The Watson–Sommerfeld transform and Regge pole dominance

1. Conventions and statement of the result

A particle of mass m moves in the Yukawa potential V(r) = −g e^(−κr)/r, with g real and κ > 0. Units are chosen so that ħ = m = 1 and E = k²/2; k is real and positive unless stated otherwise. With z = cos θ for the scattering angle θ, the variable t = −2k²(1 − z) is minus the squared momentum transfer. Physical angles fill the interval −4k² ≤ t ≤ 0, so large t at fixed energy refers to the analytic continuation of the amplitude in z. The amplitude is the sum of the partial-wave series

f(z) = Σₙ (2n + 1) a(n) Pₙ(z),   a(l) = [S(l) − 1]/(2ik).   (1)

Here n = 0, 1, 2, …, while l denotes a complex angular momentum. We write λ = l + 1/2 and ν = Im λ.

The continuation to complex l is defined by the radial equation

φ″ = [l(l + 1)/r² + 2(V(r) − E)] φ.   (2)

Let φ be the solution that behaves as r^(l+1) at the origin. Its Frobenius series has the denominators s(s + 2l + 1), s = 1, 2, …, so φ is holomorphic in l for Re l > −1. At large r it tends to A₊e^(ikr) + A₋e^(−ikr). The coefficients A± are proportional to Wronskians of φ with the solutions that behave as e^(∓ikr), which are entire in l. Hence S is meromorphic for Re l > −1, and because V is real,

S(l) = −e^(iπl) A₊/A₋,   S(l*)* S(l) = 1.   (3)

A Regge pole is a zero l = α(E) of A₋, at which the regular solution is purely outgoing. The function α(E) = α_R + iα_I is its trajectory, and β is the residue of a(l) at the pole. A prime on α means d/dE. Multiplying (2) by φ*, taking the imaginary part and integrating over r gives, for α_R > −1/2,

k|A₊|² = (2α_R + 1) α_I ∫₀^∞ |φ|² dr/r².   (4)

Thus α_I > 0 for these poles, and sin πα does not vanish.

Both derivations use premise P: at the energy considered, a(l) has finitely many poles α_j in Re l > −1/2, they are simple, and none lies on the line Re l = −1/2.

The result has three parts. The first is the representation

f(z) = B(z) + Σ_j R_j(z),   R_j(z) = −π(2α_j + 1) β_j P_(α_j)(−z)/sin πα_j,   (5)

in which the background integral runs upward along Re l = −1/2:

B(z) = (i/2) ∫ (2l + 1) a(l) P_l(−z) dl/sin πl
   = i ∫ ν a(−1/2 + iν) P_(−1/2+iν)(−z) dν/cosh πν.   (6)

The second form, with ν running over the real axis, follows from dl = i dν, 2l + 1 = 2iν and sin πl = −cosh πν. The Legendre function P_l(−z) is entire in l and analytic in the z plane cut along z ≥ 1.

The second part concerns t → −∞. Put w = −z, so that 2w ≈ −t/k². For Re α > −1/2 and large w,

P_α(w) ≈ Γ(α + 1/2)(2w)^α/[√π Γ(α + 1)].

With the reflection formula Γ(−α)Γ(1 + α) = −π/sin πα, a pole term becomes

R(z) ≈ (2/√π) β Γ(α + 3/2) Γ(−α) (−t/k²)^α.   (7)

We shall show that B falls at least as fast as |t|^(−1/2) ln|t|. If one pole in Re l > −1/2 has a larger real part than all the others, it then dominates: f is asymptotic to (7), and f ∝ (−t)^α(E).

The third part concerns a trajectory that rises through α_R = n at an energy E_r with small α_I. If the trajectory is linear across the resonance region, with |α_I′| ≪ α_R′, it produces a resonance in the partial wave n, of full width

Γₙ = 2α_I/α_R′, evaluated at E_r.   (8)

The symbol Γ with an argument is Euler's function, and Γₙ is the width.

Both routes refer to the first Born approximation,

f_Born = [2/(κ² − t)] g,   a_Born(l) = (g/k²) Q_l(cosh ξ),   cosh ξ = 1 + κ²/(2k²),   (9)

where ξ > 0 and Q_l is the Legendre function of the second kind.

2. First derivation: contour integration in the l plane

This route uses premise A: there are constants C and p such that

|a(l)| ≤ C|λ|^p e^(−ξ Re λ)

for large |λ| in Re λ ≥ 0. The Born term obeys this bound with p = −1/2, since Q_l(cosh ξ) ≈ [π/(2λ sinh ξ)]^(1/2) e^(−λξ) at large |λ|. For the full amplitude the bound is a hypothesis.

Step 1. The series as a sum of residues. Fix a physical angle 0 < θ ≤ π and define

W(l) = (2l + 1) a(l) P_l(−z)/sin πl.

At l = n the function 1/sin πl has residue (−1)ⁿ/π, and Pₙ(−z) = (−1)ⁿPₙ(z). The residue of W is therefore (2n + 1)a(n)Pₙ(z)/π. At a Regge pole the residue is −R_j/π. By (4) the two sets of poles are distinct.

Take the contour that runs up the line Re λ = 0 from −iN to iN and returns along the semicircle |λ| = N in the right half-plane. Let N be an integer, so that the semicircle crosses the real axis midway between two zeros of sin πl, and let it be large enough to enclose all the α_j. The contour is clockwise, and the residue theorem gives

(i/2) ∮ W dl = Σ_(n<N) (2n + 1) a(n) Pₙ(z) − Σ_j R_j(z).   (10)

Step 2. The semicircle. The Mehler–Dirichlet integral is

P_l(cos ω) = (√2/π) ∫₀^ω cos λu du/√(cos u − cos ω),   0 < ω < π.   (11)

Since |cos λu| ≤ e^(|ν|u), it gives |P_l(cos ω)| ≤ e^(|ν|ω) P_(−1/2)(cos ω), a bound that also holds at ω = 0. We apply it with ω = π − θ. On the semicircles, |sin πl| = |cos πλ| exceeds a fixed positive multiple of e^(π|ν|). Together with premise A these estimates give

|W| ≤ const × N^(p+1) exp(−ξ Re λ − θ|ν|).

On the semicircle Re λ + |ν| ≥ N, so the exponential is at most exp[−N min(ξ, θ)]. The contribution of the semicircle vanishes as N → ∞. The integrand on the straight part falls as a power of |ν| times e^(−θ|ν|), so its integral converges to B. Equation (10) becomes (5).

Step 3. Continuation to large t. Every z in the cut plane can be written as cos θ with 0 < Re θ ≤ π. The large-degree form of the Legendre function bounds P_(−1/2+iν)(−z) by a constant times exp[(π − Re θ)|ν|], uniformly on compact sets. The factor 1/cosh πν then makes (6) converge to an analytic function throughout the cut plane. The pole terms are analytic there too, so (5) continues f away from the physical angles.

For w = cosh η > 1 the counterpart of (11) is

P_(−1/2+iν)(cosh η) = (√2/π) ∫₀^η cos νu du/√(cosh η − cosh u).

Its modulus is at most its value at ν = 0. Therefore

|B| ≤ P_(−1/2)(w) ∫ |ν a(−1/2 + iν)| dν/cosh πν.   (12)

The integral is finite and independent of w, and P_(−1/2)(w) ≈ (√2/π) w^(−1/2) ln 8w at large w. Each pole term has modulus proportional to w raised to the power Re α_j > −1/2. The pole with the largest real part thus outgrows both the background and the other poles, which proves the asymptotic law.

Step 4. The resonance. Let α lie close to the integer n. Then sin πα ≈ (−1)ⁿπ(α − n), and the pole term reduces to

R(z) ≈ (2n + 1) β Pₙ(z)/(n − α).

It has the angular dependence of the single partial wave n. Its energy dependence follows from (3), which pairs the pole at α with a zero at α*. We may write

S(l) = e^(2iδ₀) (l − α*)/(l − α),   (13)

where the first factor is regular at α and the phase δ₀ is real for real l.

A simple zero of A₋ depends analytically on E, by the implicit function theorem. Assume that across the resonance δ₀ is constant and the trajectory is linear:

α(E) = n + iα_I + α′(E − E_r),

with α_I and α′ = α_R′ + iα_I′ taken at E_r. Then S(n) has a pole at E = E_r − iα_I/α′. Minus twice the imaginary part of this energy is

2α_I α_R′/|α′|² = (2α_I/α_R′)/[1 + (α_I′/α_R′)²].

For α_R′ > 0 and |α_I′| ≪ α_R′ we replace α′ by α_R′. Then n − α = −α_R′(E − E_r + iα_I/α_R′), and (13) takes the Breit–Wigner form

S(n) = e^(2iδ₀) (E − E_r − iΓₙ/2)/(E − E_r + iΓₙ/2),   (14)

with Γₙ given by (8). The phase shift rises by π through the resonance. The width is positive because α_I > 0 and the trajectory is rising.

3. Second derivation: Green's identity and a Laplace representation

This route deforms no contour. It sums the pole contributions with Legendre's differential equation and the remainder with the generating function of the Pₙ. In place of premise A it uses premise B:

|a(l) − a_Born(l)| ≤ C/|λ|

for large |λ| in Re λ ≥ 0.

Step 1. Removing the poles. To each pole assign the rational function

c_j(l) = (2α_j + 1) β_j/[l(l + 1) − α_j(α_j + 1)].   (15)

Its denominator equals (l − α_j)(l + α_j + 1). It therefore has residue β_j at α_j, and its other pole, at −α_j − 1, lies to the left of Re l = −1/2. It falls as 1/λ², and it is even in λ because l(l + 1) = λ² − 1/4.

We next find the function of z whose partial waves are c_j(n). The function y(z) = P_α(−z) satisfies

−[(1 − z²)y′]′ = α(α + 1)y,

where the primes now mean d/dz. It is regular at z = −1, and near z = 1 it behaves as (sin πα/π) ln(1 − z). The polynomial Pₙ satisfies the same equation with n in place of α. Multiply each equation by the other solution, subtract and integrate from −1 to 1:

[n(n + 1) − α(α + 1)] ∫ y Pₙ dz = [(1 − z²)(Pₙy′ − yPₙ′)] taken between −1 and 1.

The lower limit gives zero. At the upper limit Pₙ = 1 and (1 − z²)y′ tends to −2 sin πα/π. Hence

(1/2) ∫ P_α(−z) Pₙ(z) dz = −(sin πα/π)/[n(n + 1) − α(α + 1)].   (16)

The left side is the partial wave n of y in the convention (1). Comparison with (15) shows that the function with partial waves c_j(n) is R_j(z) of (5). Here the factor 1/sin πα comes from the strength of the logarithm in the forward direction.

Step 2. The remainder as a Laplace transform. Define

ã(l) = a(l) − a_Born(l) − Σ_j c_j(l).

By premises P and B this function is holomorphic for Re λ ≥ 0 and bounded there by a constant times 1/(1 + |λ|). The integrals of |ã|² along vertical lines are then uniformly bounded. By the Paley–Wiener theorem, ã is the Laplace transform in λ of a square-integrable function b₁(u) on u > 0.

The Born term is a Laplace transform as well, through the integral

Q_l(cosh ξ) = ∫ e^(−λu) du/√(2 cosh u − 2 cosh ξ), taken from ξ to ∞.

Its density b_Born(u) is absolutely integrable. With b = b_Born + b₁,

a(l) − Σ_j c_j(l) = ∫₀^∞ b(u) e^(−λu) du.   (17)

Step 3. Summing the series. The generating function of the Legendre polynomials can be written, for u > 0, as

Σₙ e^(−(n+1/2)u) Pₙ(z) = [2(cosh u − z)]^(−1/2) ≡ G(u, z).

Applying −2 ∂/∂u gives

Σₙ (2n + 1) e^(−(n+1/2)u) Pₙ(z) = 2 sinh u/[2(cosh u − z)]^(3/2) ≡ K(u, z).   (18)

Take −1 ≤ z < 1 and insert a factor e^(−(n+1/2)σ), with σ > 0, into (1). By Abel's theorem the limit σ → 0 returns f. The factor makes the sum absolutely convergent, so it can be exchanged with the integral in (17), which yields the integral of b(u)K(u + σ, z). The terms c_j(n) yield the Abel sum of the Legendre series of R_j, which tends to R_j at every point of continuity. In the limit,

f(z) = Σ_j R_j(z) + ∫₀^∞ b(u) K(u, z) du.   (19)

For z off the cut z ≥ 1, the kernel K is analytic in z, smooth in u, and falls as e^(−u/2). Equation (19) therefore continues f to the cut plane.

Step 4. Identifying the background. Mehler's integral for the conical function reads

∫₀^∞ G(u, z) cos νu du = (π/2) P_(−1/2+iν)(−z)/cosh πν.

Since K = −2 ∂G/∂u, an integration by parts gives

∫₀^∞ K(u, z) sin νu du = πν P_(−1/2+iν)(−z)/cosh πν.   (20)

The right side is odd in ν. Inverting the sine transform and extending the integral to all real ν, we obtain

K(u, z) = i ∫ ν e^(−iνu) P_(−1/2+iν)(−z) dν/cosh πν.

Insert this in (19). The exchange of integrations is justified by Fubini's theorem for b_Born and by Parseval's theorem for b₁. By (17), the u integral produces a − Σ_j c_j at λ = iν. Each c_j is even in ν and multiplies an odd function, so it drops out. What remains is the second form of (6), and (19) becomes (5).

Step 5. Large t. The Born density contributes f_Born to the integral in (19), and the rest is bounded by the Cauchy–Schwarz inequality. For w = −z ≥ 0 we have sinh u ≤ cosh u + w, so

∫₀^∞ K² du = (1/2) ∫₀^∞ sinh²u du/(cosh u + w)³
   ≤ (1/2) ∫₀^∞ sinh u du/(cosh u + w)² = 1/[2(1 + w)] = k²/(−t).

With ‖b₁‖² the integral of |b₁|², it follows that

|B| ≤ 2|g|/(κ² − t) + ‖b₁‖ k/√(−t).   (21)

The background is O(|t|^(−1/2)), and the pole with the largest real part again dominates. The argument extends to complex t. In the sector |arg(−z)| ≤ π − γ, with 0 < γ < π, we have |cosh u − z| ≥ (cosh u + |z|) sin(γ/2). The bound on K changes by a constant factor, so the asymptotic law holds along every ray other than the positive real axis.

Step 6. The width as a rate of escape. Choose a radius r₀ at which φ does not vanish, and let L(l, E) = φ′/φ there, the prime on φ meaning d/dr. Let χ be the solution of (2) that tends to e^(ikr), and write its logarithmic derivative at r₀ as Λ + iε. For real l and E the quantities L, Λ and ε are real. Conservation of the current Im(χ*χ′) = k gives ε = k/|χ(r₀)|². The regular solution is purely outgoing when

L = Λ + iε.

Assume that r₀ lies behind a barrier through which χ grows inward, so that ε is small. We work to first order in ε and count its derivatives as of the same order. Suppose that the real equation L = Λ is satisfied at l = n, E = E_r.

Varying l and E in (2) gives

(φ δφ′ − φ′ δφ)′ = [(2l + 1) δl/r² − 2 δE] φ².

The bracket on the left vanishes at the origin and equals φ² δL at r₀. Hence

φ(r₀)² δL = (2l + 1) δl ∫ φ² dr/r² − 2 δE ∫ φ² dr,   (22)

with both integrals taken from 0 to r₀. The outgoing condition δL − δΛ = iε becomes

I₁ δl − 2I₂ δE = iJ,   (23)

where

I₁ = (2l + 1) ∫ φ² dr/r² − φ(r₀)² ∂Λ/∂l,
I₂ = ∫ φ² dr + (1/2) φ(r₀)² ∂Λ/∂E,
J = ε φ(r₀)².

The quantity J is the outgoing probability current, and I₂ is the norm of the trapped state, including a term for its tail. We assume that I₁ and I₂ are positive.

Equation (23) can be solved in two ways. If the energy is kept real, the angular momentum becomes complex: δl = (2I₂/I₁) δE + iJ/I₁. This is the Regge trajectory, with

α_R′ = 2I₂/I₁,   α_I = J/I₁.

If the angular momentum is kept at n, the energy becomes complex: δE = −iJ/(2I₂). The probability then decays with time τ as exp(−Jτ/I₂), so the width is J/I₂, the current divided by the norm. Eliminating J, I₁ and I₂,

Γₙ = J/I₂ = 2(J/I₁)/(2I₂/I₁) = 2α_I/α_R′,

which is (8).

4. Trajectories of screened hydrogen

Take an electron bound to a fixed proton by a screened Coulomb attraction. In atomic units g = 1, lengths are in Bohr radii and energies in hartrees. We use an assumed screening constant κ = 0.093, which is a screening length of 10.8 Bohr radii. The numbers below belong to this model.

The substitution r = eˣ, φ = r^(1/2) ψ(x) turns (2) into

−d²ψ/dx² + 2r²(V − E)ψ = −λ²ψ.   (24)

At fixed energy the Regge poles are thus given by an eigenvalue problem for λ².

For E < 0 the outgoing wave continues into a decaying one. The problem is then self-adjoint. We consider energies at which it has a negative eigenvalue, so that α > −1/2. The lowest eigenvalue then gives the leading trajectory, which is real. In (23) we have J = 0, and the argument that gave (22), applied from r₀ to infinity, turns the terms in Λ into the missing parts of the integrals. With integrals over all r,

α′ = ∫ φ² dr / [(α + 1/2) ∫ φ² dr/r²] > 0.

The trajectory rises with energy, and each integer n ≥ 0 that it passes gives a bound state.

Without screening the nodeless solution is φ = r^(l+1) e^(−r/(l+1)), with E = −1/[2(l + 1)²]. The leading Coulomb trajectory is therefore α_C(E) = −1 + (−2E)^(−1/2). Since −1/r ≤ V ≤ −1/r + κ, the variational principle applied to (24) gives, for α > −1/2,

α_C(E − κ) ≤ α(E) ≤ α_C(E).

To solve (24) we expand ψ in sinc functions on a uniform grid of step h in x. The operator −d²/dx² becomes a matrix with π²/(3h²) on the diagonal and 2(−1)^s/(hs)² at a distance s from it, and the potential term is diagonal. With 64 points of step 0.3 starting at x = −12, the leading trajectory and its bounds are:

E | α_C(E − κ) | α(E) | α_C(E)
−0.4 | 0.007 | 0.014 | 0.118
−0.1 | 0.610 | 0.671 | 1.236
−0.05 | 0.870 | 1.007 | 2.162
−0.01 | 1.203 | 1.596 | 6.071

At threshold the trajectory reaches α(0) = 1.975. It has passed l = 0 and l = 1, which are the bound 1s and 2p states, and it has not reached l = 2.

How far does screening pull the leading trajectory below the Coulomb one? The figure shows the four tabulated values of α(E) and the two bounds for κ = 0.093, against the binding energy −E on a logarithmic axis. At strong binding α(E) lies close to the lower bound α_C(E − κ); toward threshold, on the left, the Coulomb trajectory α_C(E) grows without limit, while the screened one rises only to α(0) = 1.975.

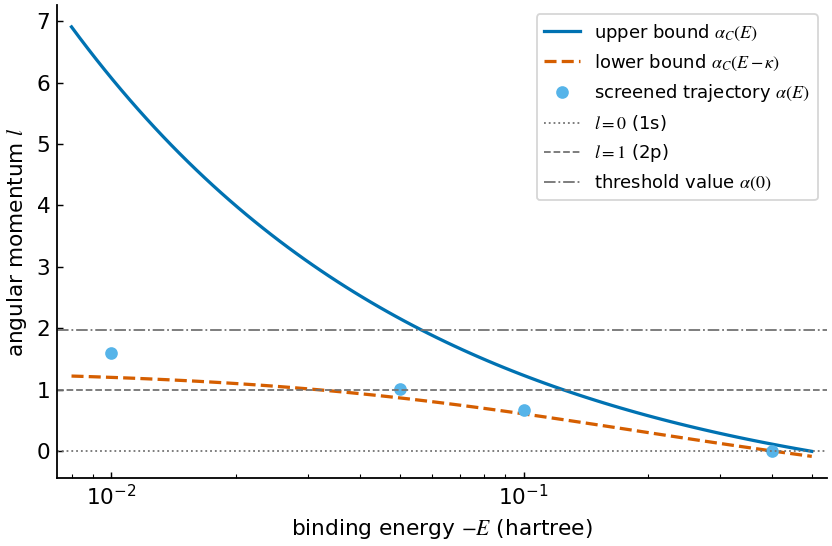

For E > 0 we put r = e^(x+iϑ) with ϑ = 0.5 rad. Along this ray the potential still decays, and the outgoing wave decays too. Equation (24) becomes a complex symmetric eigenvalue problem, which we solve on 40 points of step 0.25 starting at x = −2.75. The continued trajectory crosses α_R = 2 at

E_r = 3.44 × 10⁻⁴ hartree = 9.35 meV.

There α_I = 8.01 × 10⁻⁴, α_R′ = 78.0 per hartree and α_I′/α_R′ = 0.074. Equation (8) gives a d-wave resonance, the continuation of the 3d level, with

Γ₂ = 0.559 meV.

The width can also be found without (8), by fixing l = 2 in (24) and solving for complex E. The pole has real part 9.33 meV, and minus twice its imaginary part is 0.555 meV. The two widths differ by 0.68 percent. By (7), the term that this same pole contributes to the amplitude at E_r grows in modulus as t² at large |t|.

5. What each route assumes

Both routes take a(l) from the radial equation with a real potential, and both use premise P. The potential enters through the analyticity of rV, its exponential decay and its Born term. The arguments therefore carry over to a finite sum of Yukawa terms, with the Born terms added and ξ fixed by the smallest κ. For the single power law (7) to describe f, both routes need a pole in Re l > −1/2 whose real part exceeds that of every other. If that half-plane contains no pole, f equals B and obeys (12) or (21).

The contour route rests on premise A. The exponential decay in Re λ makes the series (1) converge and removes the semicircle near the real axis. In the imaginary direction the decay comes from the ratio P_l(−z)/sin πl, so a(l) may grow there as any power. This route gives B = O(|t|^(−1/2) ln|t|) as t → −∞.

The Laplace route rests on premise B and on the convergence of (1) at physical angles. It asks for no exponential decay of a(l). It does ask that a − a_Born fall in every direction of the half-plane, so that the Paley–Wiener theorem applies. In return it gives B = O(|t|^(−1/2)), without the logarithm, along every ray other than the positive real axis.

Neither premise implies the other. The function e^(−ξλ) satisfies A and violates B, while a_Born + 1/(λ + 1) satisfies B and violates A. Each premise forbids adding a multiple of sin πl to a(l), a change that would leave all the physical partial waves unaltered, because sin πl grows as e^(π|ν|).

The two derivations of the width use neither A nor B. The first assumes a simple pole, the unitarity relation (3), a constant phase δ₀, and a trajectory that is linear across the resonance with α_R′ > 0 and |α_I′| ≪ α_R′. It needs no information on the wave function, and it obtains Γₙ as the width of the Breit–Wigner form (14) at real energies. The second assumes a state trapped behind a barrier, with positive I₁ and I₂, and works to first order in the leakage ε. It makes no use of the form (13), and it obtains Γₙ as the decay rate of the trapped probability.